# Two cells, two modes: stability and error of a simulated potential step

**Aim.** I want a small grid on which the stability limits of the explicit and Crank–Nicolson schemes appear at the same values as on an unbounded grid, and on which the computed current can be set against the Cottrell law. Two cells are enough, provided the electrode lies on a cell face.

## The step and its continuum current

My model is a bath from which a wiring metal is plated onto a flat seed layer. The metal ion moves by diffusion alone, across a layer of thickness $L$. Before the step its concentration is $c^*$ everywhere. From $t=0$ on, the potential holds $c=0$ at the electrode, $x=0$, while the outer edge $x=L$ stays at $c^*$. Deposition current counts as positive:

$$i = zFD\,\left.\frac{\partial c}{\partial x}\right|_{x=0}.$$

I assume a diffusion coefficient $D$ of 5 × 10⁻¹⁰ m²/s, a thickness $L$ of 0.02 mm, a concentration $c^*$ of 10 mol/m³ and a charge number $z$ of 2. All currents below belong to this model.

The steady profile is $c^*x/L$. The deviation from it starts as $c^*(1-x/L)$, vanishes at both ends, and has the sine coefficients $2c^*/(m\pi)$. Each sine decays at its own rate, so

$$i=\frac{zFDc^*}{L}\,S(T),\qquad S(T)=1+2\sum_{m=1}^{\infty}e^{-m^2\pi^2T},\qquad T=\frac{Dt}{L^2}.$$

Poisson summation turns this into

$$S(T)=\frac{1}{\sqrt{\pi T}}\left(1+2\sum_{m=1}^{\infty}e^{-m^2/T}\right).$$

The prefactor alone gives the Cottrell law,

$$i_\mathrm{C}=zFc^*\sqrt{\frac{D}{\pi t}},$$

which is the current of a semi-infinite solution. The bracket carries the effect of the finite layer, and it tends to 1 as $T\to0$.

I take $T=1/8$ as the comparison time. In the model this is 0.100 s after the step. The Cottrell current density is then 77.0 A/m², and the layer exceeds it by 0.067 percent. The Cottrell law is therefore a usable yardstick at this time.

One more fact serves as a check later: every term of the first series is positive and falls with time. Hence $S>1$ and $S$ decreases monotonically. A computed current that is negative, or that rises, is an artefact.

## Two cells

I cut the layer into two cells of width $\Delta x=L/2$, with concentrations $c_1$ and $c_2$ at the cell centres. The boundary values sit on faces, so I impose them through ghost cells:

$$c_0=-c_1,\qquad c_3=2c^*-c_2.$$

The mean of $c_0$ and $c_1$ is then zero, and the mean of $c_2$ and $c_3$ is $c^*$. With $\beta=D\Delta t/\Delta x^2$ the explicit scheme reads

$$c_j^{n+1}=c_j^n+\beta\left(c_{j+1}^n-2c_j^n+c_{j-1}^n\right).$$

The steady state is $c_1=c^*/4$, $c_2=3c^*/4$, which lies on the continuum line. The deviation $d$ from it obeys

$$d^{n+1}=(1+\beta A)\,d^n,\qquad A=\begin{pmatrix}-3&1\\1&-3\end{pmatrix}.$$

The eigenvectors can be read off:

- $(1,1)$, eigenvalue $-2$: the smooth mode;
- $(1,-1)$, eigenvalue $-4$: the alternating mode.

Their factors per time step are

$$g_1=1-2\beta,\qquad g_2=1-4\beta.$$

The initial deviation is $c^*(3/4,\,1/4)$. It contains the smooth mode with amplitude $c^*/2$ and the alternating mode with amplitude $c^*/4$. The potential step itself excites the dangerous mode; no rounding error is needed to seed it.

The gradient at the electrode face is $(c_1-c_0)/\Delta x=2c_1/\Delta x$. In units of $zFDc^*/L$ the current after $n$ steps is therefore $4c_1/c^*$, or

$$S_n=1+2g_1^{\,n}+g_2^{\,n}.$$

This closed form has the shape of the continuum series, with two terms in place of infinitely many, with $g$ in place of the exponentials and with the weight 1 instead of 2 on the last term.

## The stability limit, and the general statement

On an unbounded grid I insert $c_j^n=g^n e^{iqj\Delta x}$. I also include a first-order loss $-kc$ with $k\ge0$, taken at the old time level. The result is

$$g=1-4\beta s-k\Delta t,\qquad s=\sin^2\frac{q\Delta x}{2}.$$

Here $s$ runs from 0 to 1. The factor never exceeds 1, so the condition $|g|\le1$ can fail at $-1$ alone, and it does so first at $s=1$. This gives

$$4\beta+k\Delta t\le2,\qquad\text{and}\qquad \beta\le\tfrac12\ \text{ for } k=0.$$

The two-cell eigenvalues correspond to $s=1/2$ and $s=1$. The worst wave of the unbounded grid is thus present in the small model, and the two limits coincide.

**Why the faces matter.** Had I placed grid points on the two boundaries and kept two unknowns between them, the matrix would have had $-2$ on the diagonal and 1 beside it. Its eigenvalues are $-1$ and $-3$, and the limit would have been $\beta\le2/3$. The wave with $q\Delta x=\pi$ vanishes at every point of such a grid if it vanishes at the electrode, so that grid cannot hold it. With the electrode on a face the wave fits.

**At the limit.** For $\beta=1/2$ I get $g_1=0$ and $g_2=-1$, so $S_n=1+(-1)^n$. The current jumps between 0 and 2 without growth or decay. Bounded does not mean usable.

**Beyond the limit.** For $\beta$ = 0.6 the factor $g_2$ is −1.40. The first four values of $S_n$ are −0.800, 3.04, −1.76 and 4.84. The sign alternates and the swings grow.

## Adding the reaction

Now let the ion also be lost in solution, with an assumed rate constant $k$ of 6 s⁻¹, again starting from uniform $c^*$. Both factors drop by $k\Delta t$:

$$g_1=1-2\beta-k\Delta t,\qquad g_2=1-4\beta-k\Delta t.$$

The steady state changes too, so I check that the alternating mode is still excited. With $\kappa=k\Delta x^2/D$, the steady equations are $(3+\kappa)c_1=c_2$ and $(3+\kappa)c_2=c_1+2c^*$. The initial amplitude of the alternating mode is half the steady difference $c_2-c_1$, which comes out as

$$\frac{c^*}{4+\kappa}.$$

It is nonzero for every finite $k$, and for $k=0$ it returns $c^*/4$.

For a trial I choose $\beta$ = 0.4, which is safe without the reaction. The time step is 0.0800 s and $k\Delta t$ is 0.480. Then $4\beta+k\Delta t$ is 2.08, above 2, and $g_2$ is −1.08: the run diverges. In terms of the time step the condition is

$$\Delta t\le\frac{2}{4D/\Delta x^2+k}.$$

The reaction lowers the largest admissible step from 0.100 s to 0.0769 s.

## The truncation error

I define the truncation error $R$ as what the true solution at the new time has in excess of one scheme update of the true solution, divided by $\Delta t$. For smooth $c$ and $k=0$, the Taylor expansions give

$$R=\frac{\Delta t}{2}\,\frac{\partial^2c}{\partial t^2}-\frac{D\Delta x^2}{12}\,c''''+\dots$$

Because $\partial c/\partial t=Dc''$, the second time derivative is $D^2c''''$. With $\Delta t=\beta\Delta x^2/D$ the two terms combine:

$$R=D\Delta x^2\left(\frac{\beta}{2}-\frac1{12}\right)c''''+\dots$$

The bracket vanishes at $\beta=1/6$.

The same coefficient can be read from the modes. A sine with phase $\theta=q\Delta x$ per cell should decay by $e^{-\beta\theta^2}$ in one step. The scheme gives $1-4\beta\sin^2(\theta/2)$, and

$$e^{-\beta\theta^2}-g=\beta\left(\frac{\beta}{2}-\frac1{12}\right)\theta^4+\dots$$

At $\beta=1/6$ the first surviving term is $-a\,\theta^6$ with $a$ = 3.09 × 10⁻⁴. Its sign says that a long wave then decays slightly too slowly.

**With the reaction the cancellation is lost.** Now $\partial c/\partial t=Dc''-kc$, and squaring this operator gives

$$R=D\Delta x^2\left(\frac{\beta}{2}-\frac1{12}\right)c''''-kD\Delta t\,c''+\frac{k^2\Delta t}{2}\,c+\dots$$

At $\beta=1/6$ the last two terms remain. On a sine, $-c''=q^2c$, so for $k>0$ they add instead of cancelling. The special value $1/6$ belongs to pure diffusion.

## Crank–Nicolson

For $k=0$ this scheme takes the spatial difference as the mean of the old and new time levels. In each mode half of the decay term moves to the new level:

$$g=\frac{1-2\beta s}{1+2\beta s}.$$

In the two-cell model this becomes

$$g_1=\frac{1-\beta}{1+\beta},\qquad g_2=\frac{1-2\beta}{1+2\beta}.$$

For every $\beta>0$ both have magnitude below 1, so no step size makes the run diverge. But $g_2$ is negative for $\beta>1/2$, and it tends to $-1$ as $\beta\to\infty$. The alternating mode then flips sign at each step, and for large $\beta$ it dies slowly. The smooth mode flips sign at each step for $\beta>1$.

How bad can the current get? After one step,

$$S_1=1+2g_1+g_2=\frac{4(1+\beta-\beta^2)}{(1+\beta)(1+2\beta)}.$$

It vanishes at $\beta=(1+\sqrt5)/2$, which is 1.62. Above this value the first computed current has the wrong sign, although the scheme is stable. The explicit scheme has $S_1=4(1-2\beta)$ and reaches that point already at $\beta=1/2$.

For $\beta$ = 2 the first four Crank–Nicolson values are −0.267, 1.58, 0.710 and 1.15. The continuum value stays above 1 and falls; these numbers cross 1 at every step, with shrinking swings.

The explicit run with $\beta=1/6$ stays close to the continuum curve, the one with $\beta$ = 0.6 swings ever further from it, and the Crank–Nicolson run with $\beta$ = 2 starts below zero and then settles towards 1. Plotted is the current in units of $zFDc^*/L$ against $T$, for two cells and $k=0$, with one point per time step.

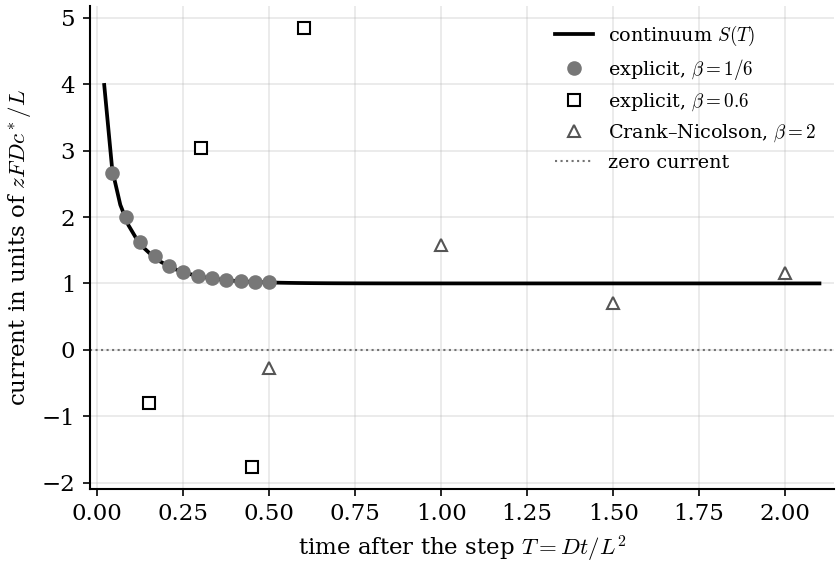

The one-step error of a long wave is

$$e^{-\beta\theta^2}-g=-\frac{\beta}{12}\,\theta^4+\dots$$

There is no positive $\beta$ at which this term disappears. The averaging has removed the time error that the explicit scheme uses to compensate its space error.

## Test against the Cottrell law

At $T=1/8$ the elapsed time equals $\Delta x^2/(2D)$, so $n\beta=1/2$. The closed forms give:

| Scheme | $\beta$ | Steps | $i$ in A/m² | $i/i_\mathrm{C}$ |
|---|---|---|---|---|
| explicit | 1/12 | 6 | 84.8 | 1.10 |
| explicit | 1/6 | 3 | 78.6 | 1.02 |
| explicit | 1/4 | 2 | 72.4 | 0.940 |
| explicit | 1/2 | 1 | 0 | 0 |
| Crank–Nicolson | 1/4 | 2 | 88.3 | 1.15 |
| Crank–Nicolson | 1/2 | 1 | 80.4 | 1.04 |

The order of the explicit rows agrees with the sign of the bracket $\beta/2-1/12$. Below $1/6$ the modes decay too slowly and the current is too large; at $1/4$ it is too small. At $1/6$ a small excess remains, with the sign of the sixth-order term. More time steps do not help here: the run with six steps is worse than the run with three, because its smaller time error no longer balances the space error.

I also follow the run with $\beta=1/6$ step by step. The ratio $i/i_\mathrm{C}$ after one to five steps is 0.965, 1.02, 1.02, 1.02 and 1.03. All five values lie within 4 percent of the Cottrell law, from two unknowns.

## Does the result survive refinement?

For $N$ cells with the same ghost rules the modes are $\sin[m\pi(j-\tfrac12)/N]$, with $m=1,\dots,N$ and

$$s_m=\sin^2\frac{m\pi}{2N}.$$

The last one has $s_N=1$, so the limit $\beta\le1/2$ holds for every $N$.

The current needs the weight of each mode. Let $v_m$ be the normalised eigenvectors and $e_1$ the unit vector of the first cell. The initial deviation $d^0$ is linear with value $c^*$ at the electrode face, whereas the ghost rule enforces zero there. Hence $Ad^0=-2c^*e_1$, and the component of $d^0$ along $v_m$ is $2c^*v_m(1)/(4s_m)$. The current in units of $zFDc^*/L$ is $2Nc_1/c^*$, so mode $m$ enters with the weight

$$\frac{N\,v_m(1)^2}{s_m}.$$

For $m<N$ the normalisation gives $v_m(1)^2=2s_m/N$ and the weight 2. For $m=N$ it gives $1/N$ and the weight 1. Therefore

$$S_n=1+2\sum_{m=1}^{N-1}g_m^{\,n}+g_N^{\,n}.$$

The weights below $m=N$ equal those of the continuum. What remains is the error of the factors $g_m$, the halved weight of the last mode and the finite number of modes.

At fixed $T$ and $\beta$ the number of steps is $TN^2/\beta$, and $\theta$ scales as $1/N$. A one-step error of order $\theta^4$ thus accumulates to order $N^{-2}$ in a given mode, and one of order $\theta^6$ to order $N^{-4}$. The deviation of the explicit current from the continuum layer at $T=1/8$, in percent, is:

| Cells $N$ | $\beta=1/4$ | $\beta=1/6$ |
|---|---|---|
| 2 | −6.06 | 2.05 |
| 4 | −1.60 | 0.101 |
| 8 | −0.404 | 0.00541 |

From four to eight cells the error shrinks by a factor of 3.96 at $\beta=1/4$ and of 18.7 at $\beta=1/6$. The orders predict 4 and 16.

**What I keep.** The two-cell model has the limits of the unbounded grid because it contains the wave with $s=1$, and the potential step excites that wave. For pure diffusion, $\beta=1/6$ cancels the leading error of the explicit scheme. Crank–Nicolson removes the divergence but not the sign change, so a stable run can still start with a current of the wrong sign.